# Angular reduction of second-order correlation diagrams

The second-order correlation energy of a closed-shell ion contains a sum over four magnetic quantum numbers for each choice of two occupied and two virtual subshells. This page reduces that sum to a sum over multipole ranks in two ways: by contracting graphs of 3j symbols, and by coupling the electrons into pairs. It then lists what each route assumes and applies the result to a model of the 3d pairs of Zn²⁺.

## Conventions and result

We use atomic units, Condon–Shortley phases and the abbreviation $[j]=2j+1$. Arrays in round brackets are 3j symbols, and arrays in curly brackets are 6j symbols.

An orbital is $P_a(r)/r$ times a spinor spherical harmonic, in which the orbital angular momentum $\ell_a$ and the spin are coupled, in this order, to a half-integer $j_a$ with projection $\mu_a$. The radial function $P_a$ is real and independent of $\mu_a$. In the quantities $g$ and $V$ below, a label includes the projection; in $R_k$, $X_k$, $Z_k$, $G_J$ and $S$ it denotes a whole subshell.

The Coulomb matrix element is $g(abcd)=\langle ab|r_{12}^{-1}|cd\rangle$, with electron 1 in $a$ and $c$ and electron 2 in $b$ and $d$. With $C^k_q=\sqrt{4\pi/[k]}\,Y_{kq}$, and with $r_<$ and $r_>$ the smaller and larger of the two radii, the multipole expansion reads

$$\frac1{r_{12}}=\sum_{k,q}\frac{r_<^k}{r_>^{k+1}}(-1)^q\,C^k_q(1)\,C^k_{-q}(2).$$

We write the Wigner–Eckart theorem as $\langle a|C^k_q|c\rangle=V^k_q(ac)\langle a\|C^k\|c\rangle$, with

$$V^k_q(ac)=(-1)^{j_a-\mu_a}\begin{pmatrix}j_a&k&j_c\\-\mu_a&q&\mu_c\end{pmatrix}.\tag{1}$$

The reduced element vanishes for odd $\ell_a+k+\ell_c$, and for even $\ell_a+k+\ell_c$ it is

$$\langle a\|C^k\|c\rangle=(-1)^{j_a+1/2}\sqrt{[j_a][j_c]}\begin{pmatrix}j_a&j_c&k\\-\tfrac12&\tfrac12&0\end{pmatrix}.\tag{2}$$

Applying the theorem to each electron gives the starting point of both routes:

$$g(abcd)=\sum_{k,q}(-1)^{k-q}\,V^k_q(ac)\,V^k_{-q}(bd)\,X_k(abcd),\tag{3}$$

$$X_k(abcd)=(-1)^k\langle a\|C^k\|c\rangle\langle b\|C^k\|d\rangle R_k(abcd),$$

$$R_k(abcd)=\iint P_a(r_1)P_c(r_1)\frac{r_<^k}{r_>^{k+1}}P_b(r_2)P_d(r_2)\,dr_1\,dr_2.$$

Every factor in (3) is real, so $g$ is real.

Take a closed-shell Hartree–Fock determinant with canonical orbitals, let $a,b$ be occupied and $m,n$ virtual, and put $\Delta=\varepsilon_m+\varepsilon_n-\varepsilon_a-\varepsilon_b$, where the $\varepsilon$ are orbital energies. Single excitations drop out by Brillouin's theorem, and second-order perturbation theory gives

$$E^{(2)}=-\frac14\sum_{\text{orbitals}}\frac{[g(mnab)-g(mnba)]^2}{\Delta}=-\frac12\sum_{\text{subshells}}\frac{S(mnab)}{\Delta}.\tag{4}$$

All four labels run independently. The second form follows by expanding the square, renaming $a\leftrightarrow b$ in the term $g(mnba)^2$, and using the fact that $\Delta$ does not depend on the projections. It contains the magnetic sum

$$S(mnab)=S_{\rm d}-S_{\rm x},\qquad S_{\rm d}=\sum_{\mu}g(mnab)^2,\qquad S_{\rm x}=\sum_{\mu}g(mnab)\,g(mnba),$$

where $\sum_\mu$ runs over $\mu_m,\mu_n,\mu_a,\mu_b$. We call $S_{\rm d}$ the direct term and $S_{\rm x}$ the exchange term.

**Result.** Define

$$Z_k(abcd)=X_k(abcd)+[k]\sum_{k'}\begin{Bmatrix}j_a&j_c&k\\j_b&j_d&k'\end{Bmatrix}X_{k'}(abdc).\tag{5}$$

Then

$$\boxed{S(mnab)=\sum_k\frac{X_k(mnab)\,Z_k(mnab)}{2k+1}}\tag{6}$$

## Route 1: contracting the graphs

Each 3j symbol is a node with three lines, one for each angular momentum. Summing over a projection that two symbols share joins the corresponding lines. By (3), one Coulomb element is a pair of nodes joined by a line $k$, with four free orbital lines. A product of two elements, summed over all projections, is therefore a closed graph with four nodes and six lines. We carry the phases algebraically, so no arrows or node signs are needed.

### The direct graph: two bubbles

Insert (3) twice in $S_{\rm d}$, with ranks $k$ and $k'$. The projections $\mu_m,\mu_a$ occur in one pair of nodes and $\mu_n,\mu_b$ in the other, so the sum factorises:

$$S_{\rm d}=\sum_{kq,k'q'}(-1)^{k-q+k'-q'}X_k(mnab)X_{k'}(mnab)\,B^{kk'}_{qq'}(ma)\,B^{kk'}_{-q,-q'}(nb).$$

Each factor $B$ is a bubble, that is, two nodes joined by two lines. The phase from (1) appears twice in it and cancels, because $j_m-\mu_m$ is an integer. The orthogonality of the 3j symbols then gives

$$B^{kk'}_{qq'}(ma)=\sum_{\mu_m\mu_a}V^k_q(ma)\,V^{k'}_{q'}(ma)=\frac{\delta_{kk'}\delta_{qq'}}{[k]},$$

provided that $j_m,k,j_a$ satisfy the triangle condition. If they do not, $X_k(mnab)$ vanishes by (2), so the condition need not be written separately.

The two bubbles supply $1/[k]^2$ and force $k'=k$ and $q'=q$, which makes the remaining phase $+1$. What is left is a closed loop of the line $k$, whose sum over $q$ supplies $[k]$:

$$S_{\rm d}=\sum_k\frac{X_k(mnab)^2}{[k]}.\tag{7}$$

### The exchange graph: a tetrahedron

In $g(mnba)$ the lines $a$ and $b$ are attached to the opposite nodes. The phases from (1) belong to $m$ and $n$ in both Coulomb elements, so they cancel again, and

$$S_{\rm x}=\sum_{k,k'}X_k(mnab)X_{k'}(mnba)\,T_{kk'},\qquad T_{kk'}=\sum_{\mu,q,q'}(-1)^{k-q+k'-q'}N_1N_2N_3N_4.$$

The nodes $N_1,N_4$ come from $g(mnab)$ and the nodes $N_2,N_3$ from $g(mnba)$. We list each one as it arises and then in a rearranged form. Interchanging two columns of a 3j symbol multiplies it by $-1$ raised to the sum of its three angular momenta. Reversing all its projections does the same, so the two operations together leave it unchanged.

$$N_1=\begin{pmatrix}j_m&k&j_a\\-\mu_m&q&\mu_a\end{pmatrix}=(-1)^{j_m+j_a+k}\begin{pmatrix}j_m&j_a&k\\-\mu_m&\mu_a&q\end{pmatrix},$$

$$N_2=\begin{pmatrix}j_m&k'&j_b\\-\mu_m&q'&\mu_b\end{pmatrix}=\begin{pmatrix}j_m&j_b&k'\\\mu_m&-\mu_b&-q'\end{pmatrix},$$

$$N_3=\begin{pmatrix}j_n&k'&j_a\\-\mu_n&-q'&\mu_a\end{pmatrix}=\begin{pmatrix}j_n&j_a&k'\\\mu_n&-\mu_a&q'\end{pmatrix},$$

$$N_4=\begin{pmatrix}j_n&k&j_b\\-\mu_n&-q&\mu_b\end{pmatrix}=(-1)^{j_n+j_b+k}\begin{pmatrix}j_n&j_b&k\\-\mu_n&\mu_b&-q\end{pmatrix}.$$

The node pairs 12, 13, 14, 23, 24 and 34 share the lines $j_m$, $j_a$, $k$, $k'$, $j_b$ and $j_n$, respectively. Every node is thus joined once to every other node, and the graph is a tetrahedron. In this route the 6j symbol is defined as the tetrahedron with the following phases:

$$\begin{aligned}\begin{Bmatrix}j_1&j_2&j_3\\j_4&j_5&j_6\end{Bmatrix}=\sum_{\nu}&(-1)^{\sum_i(j_i-\nu_i)}\begin{pmatrix}j_1&j_2&j_3\\-\nu_1&-\nu_2&-\nu_3\end{pmatrix}\begin{pmatrix}j_1&j_5&j_6\\\nu_1&-\nu_5&\nu_6\end{pmatrix}\\&\times\begin{pmatrix}j_4&j_2&j_6\\\nu_4&\nu_2&-\nu_6\end{pmatrix}\begin{pmatrix}j_4&j_5&j_3\\-\nu_4&\nu_5&\nu_3\end{pmatrix}.\end{aligned}\tag{8}$$

The four rearranged symbols coincide, in order, with those of (8) when

$$(j_1,\dots,j_6)=(j_m,j_a,k,j_n,j_b,k'),\qquad(\nu_1,\dots,\nu_6)=(\mu_m,-\mu_a,-q,\mu_n,\mu_b,-q').$$

It remains to compare the phases. Let $\sigma=j_m+j_n+j_a+j_b$, which is an integer. After the even number $2k$ is dropped, the exponent of $-1$ in $T_{kk'}$ is

$$\varphi=\sigma+k+k'-q-q',$$

whereas the exponent in (8) is

$$\varphi'=\sigma+k+k'-\mu_m+\mu_a+q-\mu_n-\mu_b+q'.$$

The projections in a nonzero 3j symbol add to zero, so $N_1$ and $N_4$ require $\mu_m+\mu_n=\mu_a+\mu_b$. Hence $\varphi'-\varphi=2(q+q')-2\mu_b$. Since $q+q'$ is an integer and $2\mu_b$ has the parity of $2j_b$, the relative sign is the same in every term:

$$T_{kk'}=(-1)^{2j_b}\begin{Bmatrix}j_m&j_a&k\\j_n&j_b&k'\end{Bmatrix}.\tag{9}$$

For half-integer $j_b$ this gives

$$S_{\rm x}=-\sum_{k,k'}\begin{Bmatrix}j_m&j_a&k\\j_n&j_b&k'\end{Bmatrix}X_k(mnab)\,X_{k'}(mnba).\tag{10}$$

Subtract (10) from (7) and take out the factor $X_k(mnab)/[k]$. The remaining factor is $Z_k(mnab)$, which proves (6). The plus sign in (5) is the product of the minus sign of antisymmetry and the minus sign in (9).

## Route 2: coupled pairs and changes of basis

### The magnetic sum as a trace

Regard $g(mnab)$ as a matrix $\mathbf G$ with rows $(\mu_m,\mu_n)$ and columns $(\mu_a,\mu_b)$. Regard $g(mnba)$ as a matrix $\mathbf H$ with the same row and column labels. Then

$$S_{\rm d}=\operatorname{Tr}(\mathbf G^{\mathsf T}\mathbf G),\qquad S_{\rm x}=\operatorname{Tr}(\mathbf G^{\mathsf T}\mathbf H).$$

The Clebsch–Gordan coefficients form real orthogonal matrices. Both traces are therefore unchanged when we pass to the pair states $|(j_mj_n)JM\rangle$ for the rows and $|(j_aj_b)JM\rangle$ for the columns. These are coupled product states, without antisymmetrisation.

Because $1/r_{12}$ is a scalar, $\mathbf G$ becomes diagonal in $J$ and $M$, with elements $G_J(mnab)$ independent of $M$. Reversing the order in which two angular momenta are coupled gives a phase:

$$|(j_1j_2)x\rangle=(-1)^{j_1+j_2-x}|(j_2j_1)x\rangle.\tag{11}$$

The elements of $\mathbf H$ are consequently $H_J=(-1)^{j_a+j_b-J}G_J(mnba)$. Each $J$ has $[J]$ values of $M$, so

$$S(mnab)=\sum_J[J]\,G_J(mnab)\,\big(G_J(mnab)-H_J\big).\tag{12}$$

If $a$ and $b$ are the same subshell, the last bracket equals $\big(1+(-1)^J\big)G_J$, and pairs of odd $J$ do not contribute.

### The pair matrix element

In this route the 6j symbol is defined by the overlap of two coupling schemes for three angular momenta with total $F$:

$$\langle(j_1j_2)x,j_3;F\,|\,j_1,(j_2j_3)y;F\rangle=(-1)^{j_1+j_2+j_3+F}\sqrt{[x][y]}\begin{Bmatrix}j_1&j_2&x\\j_3&F&y\end{Bmatrix}.\tag{13}$$

The symbol is unchanged by a permutation of its columns, and by interchanging the upper and lower entries in two columns.

To bring (3) into this form, we use the relation

$$\begin{pmatrix}j_1&j_2&j_3\\\mu_1&\mu_2&-\mu_3\end{pmatrix}=\frac{(-1)^{j_1-j_2+\mu_3}}{\sqrt{[j_3]}}\langle j_1\mu_1,j_2\mu_2|j_3\mu_3\rangle.$$

In $V^k_q(ma)$, interchange the first and third columns; the accumulated exponent of $-1$ is $2(j_m+j_a)$, which is even. In $(-1)^{k-q}V^k_{-q}(nb)$, interchange the first two columns and reverse the projections; with $\mu_b=q+\mu_n$, the accumulated exponent is $2k$, also even. Thus

$$g(mnab)=\sum_k\frac{X_k(mnab)}{\sqrt{[j_m][j_b]}}\sum_q\langle j_a\mu_a,kq|j_m\mu_m\rangle\langle kq,j_n\mu_n|j_b\mu_b\rangle.$$

The sum over $q$ is an overlap in the product space of the three angular momenta $j_a,k,j_n$. In one state $j_a$ and $k$ are coupled to $j_m$, and in the other $k$ and $j_n$ are coupled to $j_b$. Coupling both states to the total $J$ turns the overlap into $\langle(j_ak)j_m,j_n;J|j_a,(kj_n)j_b;J\rangle$. By (13) the square roots cancel, and the symmetries of the 6j symbol give

$$G_J(mnab)=\sum_k(-1)^{j_n+j_a+J+k}\begin{Bmatrix}j_m&j_n&J\\j_b&j_a&k\end{Bmatrix}X_k(mnab).\tag{14}$$

### Two sum rules from completeness

Inserting (14) in (12) leaves sums over $J$ of products of two 6j symbols. To evaluate them, consider the states of $j_m,j_n,j_b$ with total angular momentum $j_a$ and a fixed projection. This space has three orthonormal bases:

$$|\alpha_J\rangle=|(j_mj_n)J,j_b;j_a\rangle,\quad|\beta_k\rangle=|j_m,(j_nj_b)k;j_a\rangle,\quad|\gamma_{k'}\rangle=|j_n,(j_mj_b)k';j_a\rangle.$$

With $\sigma=j_m+j_n+j_a+j_b$, equations (11) and (13) give their overlaps:

$$\langle\alpha_J|\beta_k\rangle=(-1)^\sigma\sqrt{[J][k]}\begin{Bmatrix}j_m&j_n&J\\j_b&j_a&k\end{Bmatrix},$$

$$\langle\alpha_J|\gamma_{k'}\rangle=(-1)^{\sigma+j_m+j_n-J}\sqrt{[J][k']}\begin{Bmatrix}j_m&j_n&J\\j_a&j_b&k'\end{Bmatrix},$$

$$\langle\beta_k|\gamma_{k'}\rangle=(-1)^{j_m+j_n+k+k'}\sqrt{[k][k']}\begin{Bmatrix}j_m&j_a&k\\j_n&j_b&k'\end{Bmatrix}.$$

The second overlap needs one reversal, of $j_m$ and $j_n$. The third needs two: $j_n$ with $j_b$ in $\beta_k$, and $j_n$ with $k'$ in $\gamma_{k'}$. Its exponent is then $\sigma+(j_n+j_b-k)+(j_n+k'-j_a)$, which differs from the one written by the even number $2(j_n+j_b-k)$.

Now insert the completeness relation $\sum_J|\alpha_J\rangle\langle\alpha_J|=1$. In $\langle\beta_k|\beta_{k'}\rangle=\delta_{kk'}$ it yields, for ranks allowed by the triangle conditions,

$$\sum_J[J]\begin{Bmatrix}j_m&j_n&J\\j_b&j_a&k\end{Bmatrix}\begin{Bmatrix}j_m&j_n&J\\j_b&j_a&k'\end{Bmatrix}=\frac{\delta_{kk'}}{[k]}.\tag{15}$$

In $\langle\beta_k|\gamma_{k'}\rangle$ it yields Racah's sum rule,

$$\sum_J(-1)^{J+k+k'}[J]\begin{Bmatrix}j_m&j_n&J\\j_b&j_a&k\end{Bmatrix}\begin{Bmatrix}j_m&j_n&J\\j_a&j_b&k'\end{Bmatrix}=\begin{Bmatrix}j_m&j_a&k\\j_n&j_b&k'\end{Bmatrix}.\tag{16}$$

### Summing over the pair angular momentum

In $S_{\rm d}=\sum_J[J]G_J(mnab)^2$, the two phases from (14) multiply to $(-1)^{k+k'}$. Equation (15) sets $k'=k$ and leaves $S_{\rm d}=\sum_kX_k(mnab)^2/[k]$.

In $S_{\rm x}=\sum_J[J]G_J(mnab)H_J$, the exponent of $-1$ is

$$(j_n+j_a+J+k)+(j_a+j_b-J)+(j_n+j_b+J+k')=2(j_a+j_b)+2j_n+J+k+k'.$$

The term $2(j_a+j_b)$ is even, and $J+k+k'$ is the exponent that (16) requires. Therefore

$$S_{\rm x}=(-1)^{2j_n}\sum_{k,k'}\begin{Bmatrix}j_m&j_a&k\\j_n&j_b&k'\end{Bmatrix}X_k(mnab)\,X_{k'}(mnba).$$

For half-integer $j_n$ the prefactor is $-1$, and $S_{\rm d}-S_{\rm x}$ is again (6).

## What each route assumes

**Both routes** start from the form (3), with integer ranks and real coefficients $X_k$ that are independent of the projections and vanish outside the triangle conditions. Both sum over all projections of all four subshells. Neither uses the parity rule or the form of the radial kernel, so (6) holds for any interaction whose matrix elements meet these conditions. The Hartree–Fock reference and nonzero denominators are premises of the energy formula (4), and are not needed for (6).

**Route 1** uses the symmetries and orthogonality of the 3j symbols and the definition (8). It introduces no pair angular momentum. Complete subshells are needed to close the bubbles and the tetrahedron. The half-integer character of the orbitals enters through the sign $(-1)^{2j_b}$ in (9).

**Route 2** uses the invariance of a trace, the scalar character of the interaction, the reversal phase (11), and the definition (13) with its symmetries. It does not use (8). Complete subshells are needed for the change to pair states to be an orthogonal transformation. The half-integer character enters through $(-1)^{2j_n}$.

Both routes also go through when all four angular momenta are integers. The direct term (7) then keeps its form, and the exchange term (10) changes sign.

## Worked example: 3d pairs in Zn²⁺

Take the closed-shell reference $1s^22s^22p^63s^23p^63d^{10}$ and excite two 3d electrons into one virtual f shell. As a model, we use the normalised radial functions

$$P_d=\sqrt{\frac{(2\zeta)^7}{6!}}\,r^3e^{-\zeta r},\qquad P_f=\sqrt{\frac{(2\zeta)^9}{8!}}\,r^4e^{-\zeta r}$$

for both values of $j$ in each shell. We assume an exponent $\zeta$ of 4 inverse Bohr radii and a common denominator $\Delta$ of 10 hartree. All numbers below belong to this model. Integrals and matrix elements are in hartree, and magnetic sums are in hartree squared.

Parity and the triangle conditions allow $k=1,3,5$. In $R_k$ the regions $r_1<r_2$ and $r_2<r_1$ contribute equally. Substituting $r_<=t\,r_>$ and integrating over $r_>$ gives

$$R_k=4\zeta\,\frac{14!}{6!\,8!}\int_0^1\frac{t^{7+k}}{(1+t)^{15}}\,dt,$$

so that $R_1$ = 0.5653, $R_3$ = 0.3442 and $R_5$ = 0.2417.

Why do the radial integrals fall so slowly with the rank? The plot shows the integrand of $R_k$, prefactor included, against $t=r_</r_>$ for $\zeta$ = 4 inverse Bohr radii, so that the areas under the curves are $R_1$, $R_3$ and $R_5$. Each step in rank multiplies the integrand by $t^2$, but all three curves are largest at $t=1$, where the electrons are at the same radius and this factor is 1, so $R_5$ is still 0.43 times $R_1$.

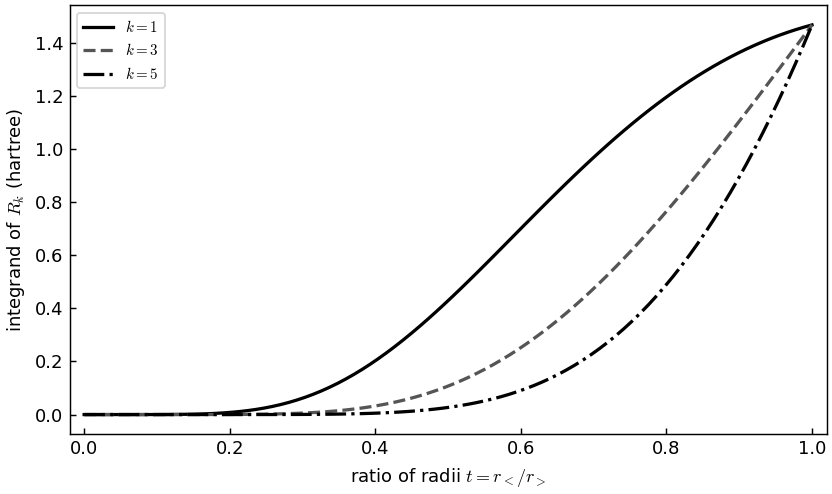

### One block by both routes

Choose $m=f_{5/2}$, $n=f_{7/2}$, $a=3d_{3/2}$ and $b=3d_{5/2}$. The direct element has ranks 1 and 3, and the exchanged element has ranks 3 and 5. Equations (2) and (5) give:

| $k$ | $X_k(mnab)$ | $X_k(mnba)$ | $Z_k(mnab)$ | Term of (6) |
|---|---|---|---|---|
| 1 | -1.6215 | 0 | -1.4667 | 0.7927 |
| 3 | -0.3047 | 0.1437 | -0.1982 | 0.0086 |
| 5 | 0 | 0.3033 | 0 | 0 |

The two pairs share the angular momenta $J=1$ to $4$, for which (14) gives:

| $J$ | $G_J(mnab)$ | $H_J$ | Term of (12) |
|---|---|---|---|
| 1 | -0.3055 | -0.0516 | 0.2327 |
| 2 | -0.2224 | -0.0068 | 0.2398 |
| 3 | -0.1623 | -0.0152 | 0.1670 |
| 4 | -0.1406 | -0.0128 | 0.1618 |

The sum over ranks is 0.8014, and the sum over $J$ is 0.8014. By rotational invariance, every value of $\mu_n$ contributes equally to a magnetic sum. Summing the products of (3) term by term over the other three projections at $\mu_n=7/2$ and multiplying by $[j_n]$ gives $S_{\rm d}$ = 0.8897 and $S_{\rm x}$ = 0.0883, whose difference is the same number, 0.8014.

### The whole channel

The excitation $3d^2\to f^2$ consists of 16 blocks, since each of the four labels takes two values of $j$. Adding (6) over them gives 3.3807.

Because the model's radial functions do not depend on $j$, this total is a trace that can also be taken with orbital and spin projections uncoupled. The interaction conserves each electron's spin projection. The spin sum is therefore 4 in the direct term and 2 in the exchange term, where all four spin projections must be equal. The orbital sums are those for integer angular momenta, with the plus sign in (9):

$$\sum_{\text{blocks}}S=4\sum_k\frac{x_k^2}{[k]}-2\sum_{k,k'}\begin{Bmatrix}3&2&k\\3&2&k'\end{Bmatrix}x_kx_{k'},\qquad x_k=-35\begin{pmatrix}3&k&2\\0&0&0\end{pmatrix}^2R_k.$$

Here $x_k$ is $X_k$ for odd $k$, formed with the orbital reduced element, whose square is $[3][2]$ times the squared 3j symbol. The direct part is 4.0035 and the exchange part is 0.6227. Their difference, 3.3807, equals the sum over the 16 blocks. By (4), this channel contributes −0.169 hartree to the second-order energy of the model.